# When size alone gives the hydrogen count

Cut an octahedron of $N$ atoms from an ideal silicon crystal and cap every free bond with one hydrogen. Exact bond counting gives the number of hydrogens, $H$. The formula $H=4(3N/4)^{2/3}\approx3.30N^{2/3}$ needs only the size.

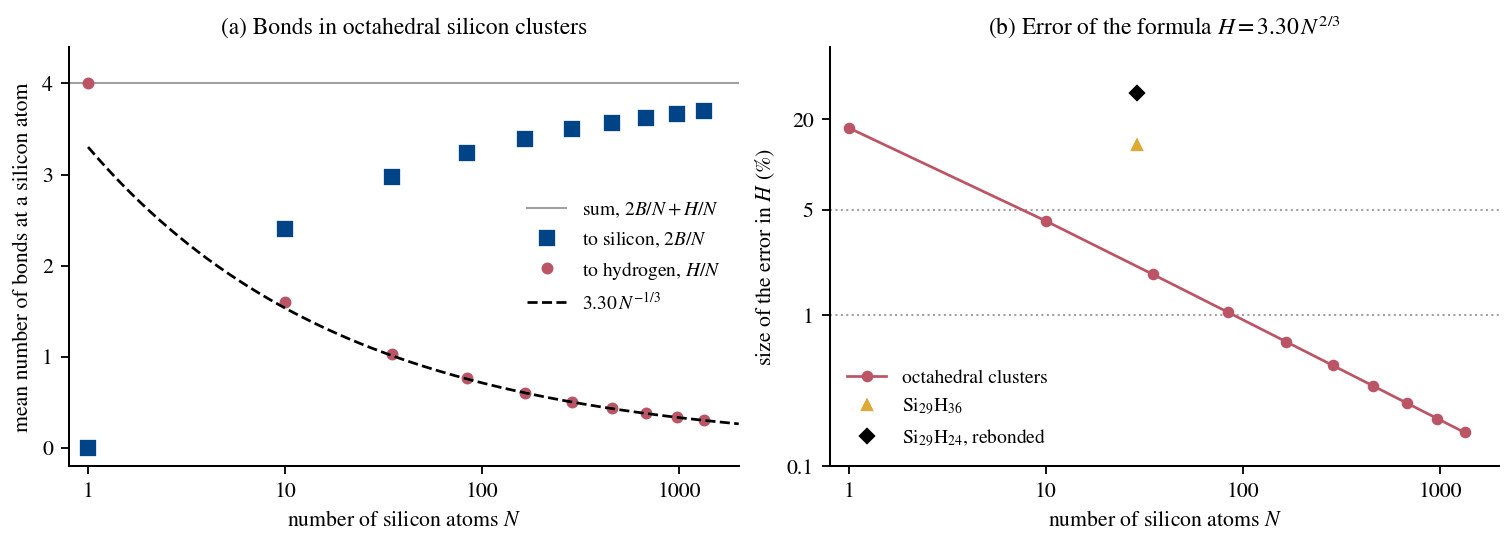

**Left panel.** $N$ runs along a logarithmic axis. Blue squares, the mean number of bonds to silicon per silicon atom, climb from 0 to 3.7. Red circles, bonds to hydrogen, fall from 4 to 0.3. A grey line marks their constant sum, 4. The formula's dashed curve starts below the first circle, then almost joins the others.

**Right panel.** Both axes are logarithmic. The formula's percentage error falls along a nearly straight red line, from 17% at $N=1$ to 0.17% at $N=1330$. It crosses a dotted line at 5% just before the second circle, $N=10$, and one at 1% just after the fourth, $N=84$. Far above it, both at $N=29$, sit a yellow triangle (Si₂₉H₃₆, 13%) and a black diamond (Si₂₉H₂₄, with extra surface Si–Si bonds, 30%).

**Meaning.** The crossings set the range: for the octahedra drawn, the error is below 5% from $N=10$ to 1330, and below 1% from $N=165$. The triangle and diamond share one $N$ but differ in $H$, so no formula using size alone can fit both.